\section*{Question}

A monolayer of 5 nm gold nanocrystals lies on a gate oxide between electrodes 200 nm apart. It is modelled as identical metallic islands with an assumed centre spacing of 6.25 nm, so that $N=32$ islands span the gap. Each island has capacitance $C_0$ to the grounded gate and $C$ to each neighbour. The assumed values are $U=e/C_0=80$ mV and $C/C_0=0.05$. Offset charges are independent and uniform over one period $e$. All junctions have resistance $R$, and the temperature is zero.

Find the threshold $V_T$, its fluctuation and the current just above it, for a chain (1D) and for a square array (2D). Give two derivations and state their assumptions.

\section*{Common start (4 marks)}

\textbf{Conventions.} Carriers have charge $+e$. The left electrode is at $V>0$, the right one at zero. Island potentials $\phi_i$ and $t=V/U$ are in units of $U$. The reduced voltage is $v=V/V_T-1$. The rest potentials $u_i$ are independent and uniform on $(-\frac12,\frac12)$, and added charges change $\phi_i$ by integers.

Along a chain, a potential disturbance decays as $\exp(-k|i|)$ with $2\cosh k=2+C_0/C$. Its decay length is $1/k=0.324$ spacings, less than one spacing. The limit $C/C_0\to0$ is taken from here on. The energy released by a hop, in units of $e^2/C_0$, is then
\begin{equation}
g_{i\to j}=\phi_i-\phi_j-1,\qquad g_{\mathrm{left}\to i}=t-\phi_i-\frac12,\qquad g_{i\to\mathrm{right}}=\phi_i-\frac12 .
\label{gain}
\end{equation}
The potentials are those before the hop. A hop needs $g>0$ and has the orthodox rate $g/(RC_0)$.

\section*{Derivation A: blocked states and cheapest paths (8 marks)}

\textbf{Threshold as a minimum.} Look for the highest potentials that block all hops towards the right electrode. Blocking requires $\phi_i\le\phi_j+1$ for neighbours and $\phi_i\le\frac12$ at the exit. Since $\phi_i-u_i$ is an integer, these conditions become
\begin{equation}
\phi_i\le\phi_j+d_{ij},\qquad d_{ij}=(u_i-u_j)\ \mathrm{mod}\ 1\in(0,1),\qquad \phi_{\mathrm{exit}}\le u_{\mathrm{exit}} .
\end{equation}
Their largest solution is a cheapest-path cost, and the entry condition gives the threshold:
\begin{equation}
\phi_i^{\max}=\min_{\mathrm{paths}}\Big(u_{\mathrm{exit}}+\sum d\Big),\qquad
t_c=\frac{V_T}{U}=\frac12+\min_{\mathrm{entry}}\phi_i^{\max}.
\label{path}
\end{equation}

For $t>t_c$ no blocked state exists, because it would need $\phi_i\ge t-\frac12>\phi_i^{\max}$ at some entry island. For $t<t_c$, start from rest. A hop $i\to j$ needs $\phi_j+1<\phi_i\le\phi_i^{\max}\le\phi_j^{\max}+1$. Hence $\phi_j<\phi_j^{\max}$, and the hop leaves $\phi_j\le\phi_j^{\max}$. Entry hops obey the same bound. No charge can then leave on the right, so no steady current flows.

\textbf{1D threshold.} The path is the chain itself:
\begin{equation}
t_c=\frac12+u_N+\sum_{i=1}^{N-1}d_{i,i+1}.
\end{equation}
Built from the right, each $d$ contains a fresh uniform $u_i$. The drops are therefore independent and uniform on $(0,1)$, with variance $\frac1{12}$, and
\begin{equation}
\langle V_T\rangle=\frac N2\,\frac e{C_0},\qquad
\sigma(V_T)=\sqrt{\frac N{12}}\,\frac e{C_0}.
\label{one}
\end{equation}

\textbf{1D current.} Let $t=t_c+\delta$. In the state $\phi^{\max}$ the one allowed hop is entry, with gain $\delta$. The added charge then moves right with gains $d_{i,i+1}$ and leaves with gain $u_N+\frac12$, all positive. This restores $\phi^{\max}$. As $\delta\to0$ the probability of finding $\phi^{\max}$ tends to one, so
\begin{equation}
I\to e\,\frac{\delta}{RC_0}=\frac{V-V_T}{R}=\frac{V_T}{R}\,v,\qquad \zeta=1 .
\label{lin}
\end{equation}

\textbf{2D threshold.} By the subadditive ergodic theorem the cheapest cost grows linearly with distance, so $\langle V_T\rangle\simeq\alpha_2Ne/C_0$. To bound $\alpha_2$, compare at each column the direct step forward, of cost $D$, with one sidestep followed by a forward step, of cost $S$. The sidestep is made towards the side not yet examined, so all three drops are independent and uniform. The mean cost per column gives
\begin{equation}
\alpha_2\le\int_0^1(1-x)\Big(1-\frac{x^2}2\Big)dx=\frac{11}{24}<\frac12 .
\end{equation}
The value used below, $\alpha_2=0.338$, is a given numerical coefficient of the square array. It is bounded here, not calculated.

For the fluctuation, Johansson's theorem states that the largest sum over directed (up-right) paths across an $N\times N$ lattice with independent, identically distributed exponential weights fluctuates as $N^{1/3}$. Assuming that the sums in (\ref{path}) share this exponent,
\begin{equation}
\sigma(V_T)\propto N^{1/3}.
\end{equation}
A path displaced sideways by $y$ costs an extra amount of order $y^2/N$ if the mean cost is smoothly curved in direction. Equating this to $N^{1/3}$ gives a wandering $y\sim N^{2/3}$.

\textbf{2D current.} Above threshold the excess $\alpha_2Nv$, in units of $U$, falls to zero across $N$ islands in steps of one charge. The mean step spacing is
\begin{equation}
\xi_\parallel=\frac1{\alpha_2v}.
\label{xi}
\end{equation}
Over this length a path wanders by $\xi_\perp\sim\xi_\parallel^{2/3}$. Take one current channel per width $\xi_\perp$, each carrying a current proportional to $v$, as in (\ref{lin}). For array width $W$,
\begin{equation}
I\propto\frac W{\xi_\perp}\,v\propto v^{2/3}\,v=v^{5/3},\qquad\zeta=\frac53 .
\end{equation}

\section*{Derivation B: the advancing charge front (8 marks)}

\textbf{1D threshold.} Raise $V$ slowly and count the charges $n_i$ that island $i$ retains before it passes further charge on. By (\ref{gain}), a charge added to island $i$ moves on if $u_i+n_i>u_{i+1}+n_{i+1}$. The last island retains none, $n_N=0$. Hence
\begin{equation}
n_i=n_{i+1}+\chi_i,\qquad \chi_i=1\ \mathrm{if}\ u_i<u_{i+1},\ \mathrm{else}\ 0 .
\end{equation}
Each rise in rest potential from island $i$ to island $i+1$ thus adds one to the charge retained by every island from 1 to $i$. The last obstacle is entry to island 1:
\begin{equation}
t_c=\frac12+u_1+\sum_{i=1}^{N-1}\chi_i .
\end{equation}
The mean is $\frac12+\frac{N-1}2=\frac N2$. Each $\chi_i$ has variance $\frac14$. Three independent values are in rising order with probability $\frac16$, so adjacent $\chi$ have covariance $\frac16-\frac14=-\frac1{12}$. The covariance of $u_1$ with $\chi_1$ is also $-\frac1{12}$. Therefore
\begin{equation}
\mathrm{var}(t_c)=\frac1{12}+\frac{N-1}4-\frac{2(N-2)}{12}-\frac2{12}=\frac N{12},
\end{equation}
which agrees with (\ref{one}).

\textbf{1D current.} Each transferred charge completes one cycle: a mean wait $eR/(V-V_T)$ for entry, then a transit whose mean duration is finite for a given chain. As $V\to V_T$ the wait grows without bound, and the probability that a second charge enters during the transit tends to zero. Current is charge per cycle, so $I\to(V-V_T)/R$ and $\zeta=1$.

\textbf{2D threshold.} In the array an island passes charge on once its potential exceeds that of some neighbour by the drop $d_{ij}$. Breakthrough thus needs a self-avoiding chain of $n\ge N-1$ drops with sum at most $t_c$. For a fixed chain, the probability that the sum is at most $s$ is at most $s^n/n!$, and at most $4\cdot3^{n-1}$ chains leave each entry island. With $s=aN$ and $W$ entry islands, the expected number of such chains is at most
\begin{equation}
\frac{4W}3\sum_{n\ge N-1}\frac{(3aN)^n}{n!},
\end{equation}
which vanishes for large $N$ if $a<1/(3\mathrm e)$, where $\mathrm e$ is the base of natural logarithms and $W$ grows as a power of $N$. Hence $\alpha_2\ge1/(3\mathrm e)=0.123$. The given $\alpha_2$ lies between the two bounds.

Let $h(y,t)$ be the distance reached by the front in row $y$. Coarse-grained local growth, with a speed that depends on tilt, is assumed to follow the Kardar--Parisi--Zhang equation. After removal of the mean speed it reads
\begin{equation}
\partial_th=\nu\,\partial_y^2h+\frac\lambda2(\partial_yh)^2+\eta,\qquad
\langle\eta\eta'\rangle=2D\,\delta(y-y')\,\delta(t-t') .
\label{kpz}
\end{equation}
On a ring of rows, let $a_i=h_{i+1}-h_i$ and replace $(\partial_yh)^2$ by $K_i=(a_i^2+a_ia_{i-1}+a_{i-1}^2)/3$. Then
\begin{equation}
\sum_iK_i(a_i-a_{i-1})=\frac13\sum_i(a_i^3-a_{i-1}^3)=0,\qquad
\sum_i\frac{\partial K_i}{\partial h_i}=\frac13\sum_i(a_{i-1}-a_i)=0 .
\end{equation}
The nonlinear term therefore leaves the stationary distribution of the linear equation unchanged:
\begin{equation}
P\propto\exp\Big(-\frac\nu{2D}\sum_ia_i^2\Big).
\end{equation}
On a long ring, height differences over a distance $\ell$ have variance proportional to $\ell$, so $h\sim\ell^{\chi}$ with $\chi=\frac12$.

If $h(y,t)$ solves the noiseless equation, so does $h(y+\lambda\epsilon t,t)+\epsilon y+\lambda\epsilon^2t/2$. Noise uncorrelated in time keeps its statistics under this shift. The symmetry contains $\lambda$, which therefore stays fixed under the rescaling $y\to by$, $t\to b^zt$, $h\to b^\chi h$. This requires
\begin{equation}
\chi+z=2,\qquad z=\frac32,\qquad h\sim t^{\chi/z}=t^{1/3}.
\end{equation}
The front crosses at mean $t\propto N$, so its position, and with it $V_T$, fluctuates as $N^{1/3}$.

\textbf{2D current.} Disturbances of the front spread sideways as $\xi_\perp\sim\xi_\parallel^{1/z}$. With (\ref{xi}) and the same channel rule as in A,
\begin{equation}
I\propto v\,\xi_\perp^{-1}\propto v^{1+1/z}=v^{5/3}.
\end{equation}

\section*{Numerical answer (2 marks)}

\begin{center}
\begin{tabular}{lll}
 & chain & square array\\
mean $V_T$ & 1.28 V & 0.865 V\\
fluctuation & 0.131 V & $\propto N^{1/3}$\\
factor in fluctuation when $N$ doubles & 1.41 & 1.26\\
factor in current when $v$ doubles & 2 & 3.17
\end{tabular}
\end{center}

These are values of the model. The 2D current law is applied where $1<\xi_\parallel<N$, that is, for $v$ between 0.0925 and 2.96.

The mean threshold of the square array lies below the chain's band of one standard deviation at every $N$ shown, and the separation widens with $N$. The plot gives $V_T$ against the number of islands across the gap at fixed $U=80$ mV, using the large-$N$ form $\alpha_2NU$ with $\alpha_2=0.338$ for the array. The vertical line marks the monolayer of the question, $N=32$.

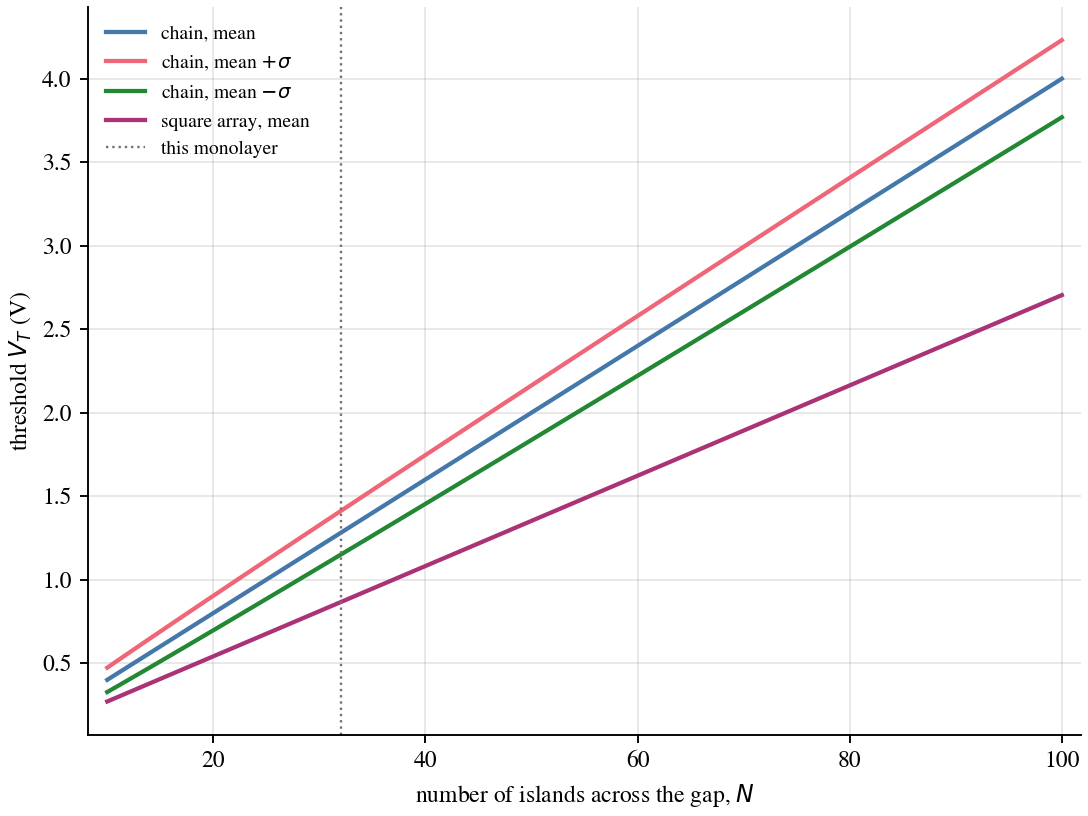

\section*{What each route assumes (3 marks)}

\textbf{Both routes:} zero temperature, $C/C_0\to0$, independent uniform offsets, equal junctions and sequential tunnelling. The 1D current law is the limit $V\to V_T$ for a given finite chain. In 2D, $N$ is large and $W$ grows as $N^{2/3}$, which keeps the number of independent front segments fixed. The 2D current law also rests on the channel rule: one channel per $\xi_\perp$, each with current proportional to $v$. This is a scaling hypothesis, so $\zeta=\frac53$ is a scaling result.

\textbf{Route A:} the array's path costs share the fluctuation exponent of the exponential-weight lattice, and the mean cost is smoothly curved in direction.

\textbf{Route B:} the coarse-grained front obeys (\ref{kpz}) with $\lambda\ne0$ and noise of short range in $y$ and $t$.